\section*{Stacking rule for layered Ge--Sb--Te: limits and scaling}

\textbf{Student:} GeSb$_2$Te$_4$ has seven atoms in its formula, so seven close-packed layers should finish the cell. Why does the hexagonal cell have 21?

\textbf{Lecturer:} Seven layers finish the chemical sequence, but they don't bring the lateral position back. Let me fix the premises. In $(\mathrm{GeTe})_n(\mathrm{Sb_2Te_3})_m$ each layer is laterally uniform and holds one atom per lateral cell. One repeat contains
\begin{equation}
N=2n+5m
\end{equation}
layers, and $N$ is the shortest period of the chemical sequence. The lateral lattice vectors $\mathbf a_1,\mathbf a_2$ have equal length and enclose $120^\circ$. The hexagonal $c$ axis is the shortest translation perpendicular to the layers.

In unbroken ABC stacking each layer is displaced from the one below by
\begin{equation}
\boldsymbol\tau=\tfrac13(2\mathbf a_1+\mathbf a_2).
\end{equation}
A perpendicular translation by $K$ layers must pass two tests. It must preserve the chemistry, so $K=qN$ with a positive integer $q$. It must also preserve the lateral positions, so $K\boldsymbol\tau$ must be a lattice vector, which requires $3\mid K$.

\textbf{Student:} So you need a common multiple of $N$ and 3. Where does $n+m$ come from?

\textbf{Lecturer:} From splitting off a multiple of three:
\begin{equation}
N=2(n+m)+3m .
\end{equation}
Since 2 and 3 share no factor, $3\mid N$ exactly when $3\mid(n+m)$. The smallest $q$ is therefore
\begin{equation}
q=\begin{cases}1,& 3\mid(n+m),\\ 3,&\text{otherwise,}\end{cases}
\qquad
q=1+\tfrac83\sin^2\frac{\pi(n+m)}{3}.
\end{equation}
The second form agrees with the first because the squared sine is 0 in the first case and $3/4$ in the second. For GeSb$_2$Te$_4$, $n=m=1$ gives $N=7$ and $q=3$, hence $M=qN=21$ layers.

\textbf{Student:} I can break that. Write the same compound with $n=m=2$. Now $N=14$, your rule says three repeats, and I get 42 layers.

\textbf{Lecturer:} You have dropped a premise. If the sequence is the seven-layer one written twice, 14 is not its shortest period. A different sequence with the same composition, whose shortest period really is 14, would need 42 layers. For $m=1$ the problem cannot arise, and counting the Te--Te contacts shows why.

Let no two cation layers (Ge or Sb) be neighbours. A repeat has $n+2m$ cation layers and $n+3m$ Te layers. Each cation layer has a Te layer directly below it, so $n+2m$ of the Te layers are followed by a cation. The remaining $m$ are followed by Te. With $m=1$ there is one Te--Te contact per repeat, and a shorter period would require more.

\subsection*{Which lengths matter}

\textbf{Student:} A rule about integers has no scale. What is left for dimensional analysis?

\textbf{Lecturer:} The height of the cell. Take a model in which neighbouring layers are a distance $d$ apart, except across a Te--Te contact, where the distance is $g$. The lengths $c,d,g$ form two ratios, $c/d$ and
\begin{equation}
\varepsilon=\frac{g-d}{d},\qquad \varepsilon>-1 .
\end{equation}
Dimensional analysis would also admit the ratio of the lateral lattice constant to $d$. Geometry removes it, because $c$ is a sum of perpendicular distances. A repeat has $N$ spacings, $m$ of them equal to $g$, so
\begin{equation}
\frac{c}{d}=q\lambda,\qquad \lambda=2n+m(5+\varepsilon).
\end{equation}

For numbers, assume $d=0.18$ nm and $g=0.28$ nm. These are model parameters, and they give $\varepsilon=0.556$. The 21-layer cell has
\begin{equation}
c=3(6d+g)=4.08\ \text{nm}.
\end{equation}
With all spacings equal to $d$ it would be $21d=3.78$ nm. The three wider contacts add the difference, 0.300 nm.

\textbf{Student:} Now add one GeTe unit. For Ge$_2$Sb$_2$Te$_5$, $n+m=3$, so the cell has nine layers. You added material and the cell shrank?

\textbf{Lecturer:} The repeat grew by $2d$, while $q$ fell from 3 to 1. With the same assumed spacings, $c=8d+g=1.72$ nm. The primitive cell contains one repeat in both cases. When $q=3$, the oblique translation that climbs one repeat and moves sideways by $N\boldsymbol\tau$ is also a lattice vector, so the hexagonal cell is a triple cell. The drop in $c$ is a change from a triple cell to a primitive one.

\subsection*{Small and large $n$, $m$ and $\varepsilon$}

\textbf{Student:} Then $c$ must settle down for large $n$, when one more GeTe unit hardly matters.

\textbf{Lecturer:} It doesn't. Set $m=1$ and factor out the large term:
\begin{equation}
\frac{c}{2nd}=q\left(1+\frac{5+\varepsilon}{2n}\right).
\end{equation}
The bracket tends to 1, but $q$ keeps running through its cycle of two threes and a one. The left side has two limit points, 1 and 3, and no limit. The smooth scaling belongs to the repeat height $\lambda$, and the arithmetic belongs to $q$.

For general $m$, the two ends in $n$ are
\begin{equation}
\lambda=m(5+\varepsilon)\left[1+\frac{2n}{m(5+\varepsilon)}\right]
=2n\left[1+\frac{m(5+\varepsilon)}{2n}\right].
\end{equation}
The first form serves small $n$ and the second large $n$. Since $\lambda$ is linear in $n$, the leading correction is the whole correction. The two terms are equal at
\begin{equation}
n_\times=\tfrac12m(5+\varepsilon),\qquad m_\times=\frac{2n}{5+\varepsilon},
\end{equation}
where the second expression is the same condition read at fixed $n$. For small $m$ the GeTe term $2n$ leads, and for large $m$ the term $m(5+\varepsilon)$ does.

For $\varepsilon$, compare $N$ with $m\varepsilon$:
\begin{equation}
\lambda=N\left(1+\frac{m\varepsilon}{N}\right)
=m\varepsilon\left(1+\frac{N}{m\varepsilon}\right),\qquad
\varepsilon_\times=\frac Nm .
\end{equation}
For GeSb$_2$Te$_4$ the crossover is at $\varepsilon_\times=7$, or $g=8d$. The assumed spacings lie on the small side, with a relative correction $\varepsilon/7=0.0794$.

\textbf{Student:} All your corrections stop after one term. Is there a quantity that doesn't let you off so lightly?

\textbf{Lecturer:} The mean layer spacing $\bar d=c/M$. The factor $q$ cancels, and with $x=n/m$
\begin{equation}
\frac{\bar d}{d}-1=\frac{\varepsilon}{5+2x}
=\begin{cases}
\dfrac{\varepsilon}{5}\left(1-\dfrac{2x}{5}+\cdots\right),& x<\tfrac52,\\[2ex]
\dfrac{\varepsilon}{2x}\left(1-\dfrac{5}{2x}+\cdots\right),& x>\tfrac52 .
\end{cases}
\end{equation}
Both are geometric series, and the conditions on $x$ are their conditions of convergence. The leading terms $\varepsilon/5$ and $\varepsilon/(2x)$ meet at $x=5/2$, where the full expression is half of either.

\textbf{Student:} GeSb$_2$Te$_4$ has $x=1$. How far do two terms of the small-$x$ series get me?

\textbf{Lecturer:} Divide them by the full expression:
\begin{equation}
\left(1-\frac{2x}{5}\right)\left(1+\frac{2x}{5}\right)=1-\frac{4x^2}{25}.
\end{equation}
At $x=1$ the two terms fall short of the excess spacing by the fraction $4/25$. The full expression gives $\bar d=0.194$ nm.

\subsection*{How unbroken must the stacking be?}

\textbf{Student:} You have assumed perfect ABC order throughout. One wrong step, and your factor of three is gone.

\textbf{Lecturer:} Let's give the wrong step a probability. Suppose each step is $+\boldsymbol\tau$ with probability $1-p$ and $-\boldsymbol\tau$ with probability $p$, independently of the others. Neighbouring layers still occupy different positions. Let $P_M$ be the probability that the layer $M$ steps up lies directly above the starting layer. To select displacements divisible by three, average the powers of the three cube roots of unity:
\begin{equation}
P_M=\tfrac13\left(1+2\,\mathrm{Re}\,\chi^M\right),\qquad
\chi=-\tfrac12+\tfrac{i\sqrt3}{2}(1-2p).
\end{equation}
Here $\chi$ is the mean of $e^{\pm2\pi i/3}$ over one step.

Take $M$ divisible by three, as for the 21-layer cell. With $k$ reversed steps the net displacement is $(M-2k)\boldsymbol\tau$, which closes exactly when $3\mid k$. One or two reversals therefore spoil closure, and three restore it. For small $p$,
\begin{equation}
P_M=(1-p)^M+O(p^3)=1-Mp+\tfrac12M(M-1)p^2+O(p^3).
\end{equation}

\textbf{Student:} Three errors repair the crystal?

\textbf{Lecturer:} They repair the position of the end layer. The layers between are still displaced, so $P_M$ measures closure and not perfect order.

\textbf{Student:} And for large $p$?

\textbf{Lecturer:} Replacing $p$ by $1-p$ conjugates $\chi$ and leaves $P_M$ unchanged. Near $p=1$ the stacking is ACB, and the same expansion holds in $1-p$. Between the ends, at fixed $0<p<1$, write $\chi=re^{i\theta}$:
\begin{equation}
P_M-\tfrac13=\tfrac23r^M\cos M\theta,\qquad r^2=1-3p(1-p)<1 .
\end{equation}
As $M$ grows, closure tends to $1/3$, the value for three equally likely positions. The amplitude falls by a factor $e$ over
\begin{equation}
M_c=-\frac{2}{\ln[1-3p(1-p)]}\;\longrightarrow\;\frac{2}{3p}\qquad(p\to0)
\end{equation}
layers. The initial line $1-Mp$ meets the level $1/3$ at $p_\times=2/(3M)$, which is the same scale.

For 21 layers, $p_\times=0.0317$, and there the full formula gives $P_{21}=0.532$. With an assumed $p=0.01$ it gives $P_{21}=0.811$ and $M_c=66.3$ layers, so the cell is shorter than the decay length.

The full $P_{21}$ levels off near $1/3$ as $p$ grows, while the small-$p$ form $(1-p)^{21}$ keeps falling towards zero. Both are plotted against the reversal probability $p$, with the number of layers fixed at $M=21$. They nearly coincide at small $p$ and separate as closure after three or more reversals begins to count.

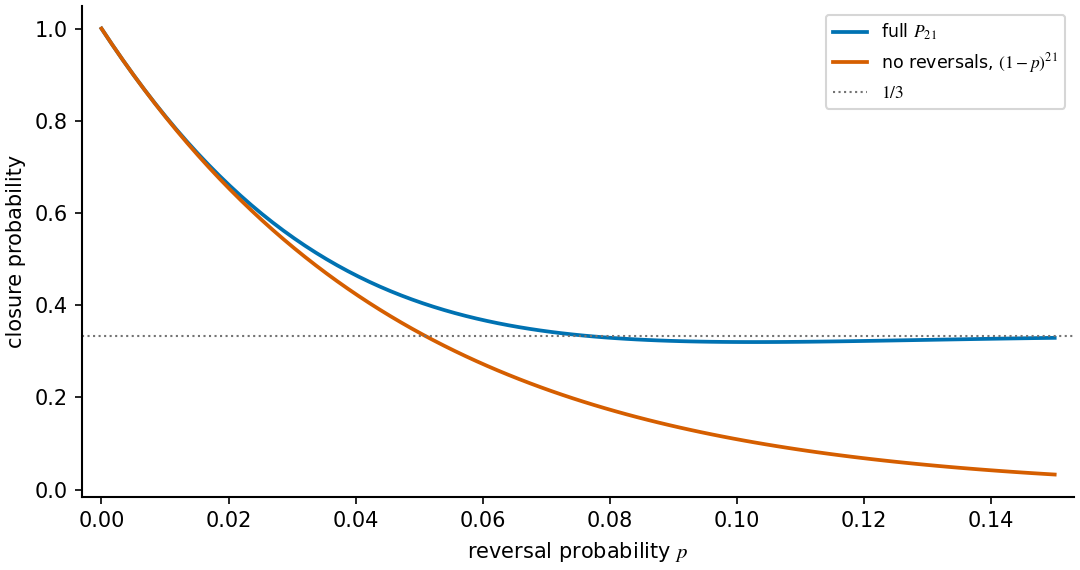

\textbf{Student:} Put the crossovers side by side, so I can see where this cell sits.

\textbf{Lecturer:} Each row varies one parameter and holds the others at their values for the model cell.

\begin{center}
\begin{tabular}{lccc}
Parameter & Value & Crossover & Side \\ \hline
$n$, in $\lambda$ & 1 & 2.78 & small \\
$m$, in $\lambda$ & 1 & 0.360 & large \\
$\varepsilon$, in $\lambda$ & 0.556 & 7 & small \\
$x=n/m$, in $\bar d$ & 1 & 5/2 & small \\
$p$, in $P_{21}$ & 0.01 & 0.0317 & small
\end{tabular}
\end{center}

\textbf{Student:} And $q$ has no row, because it has no small or large side.

\textbf{Lecturer:} Right. It depends on the remainder of $n+m$ on division by three. Here the remainder is 2, so three seven-layer repeats make the 21-layer cell, whatever positive values $d$ and $g$ take.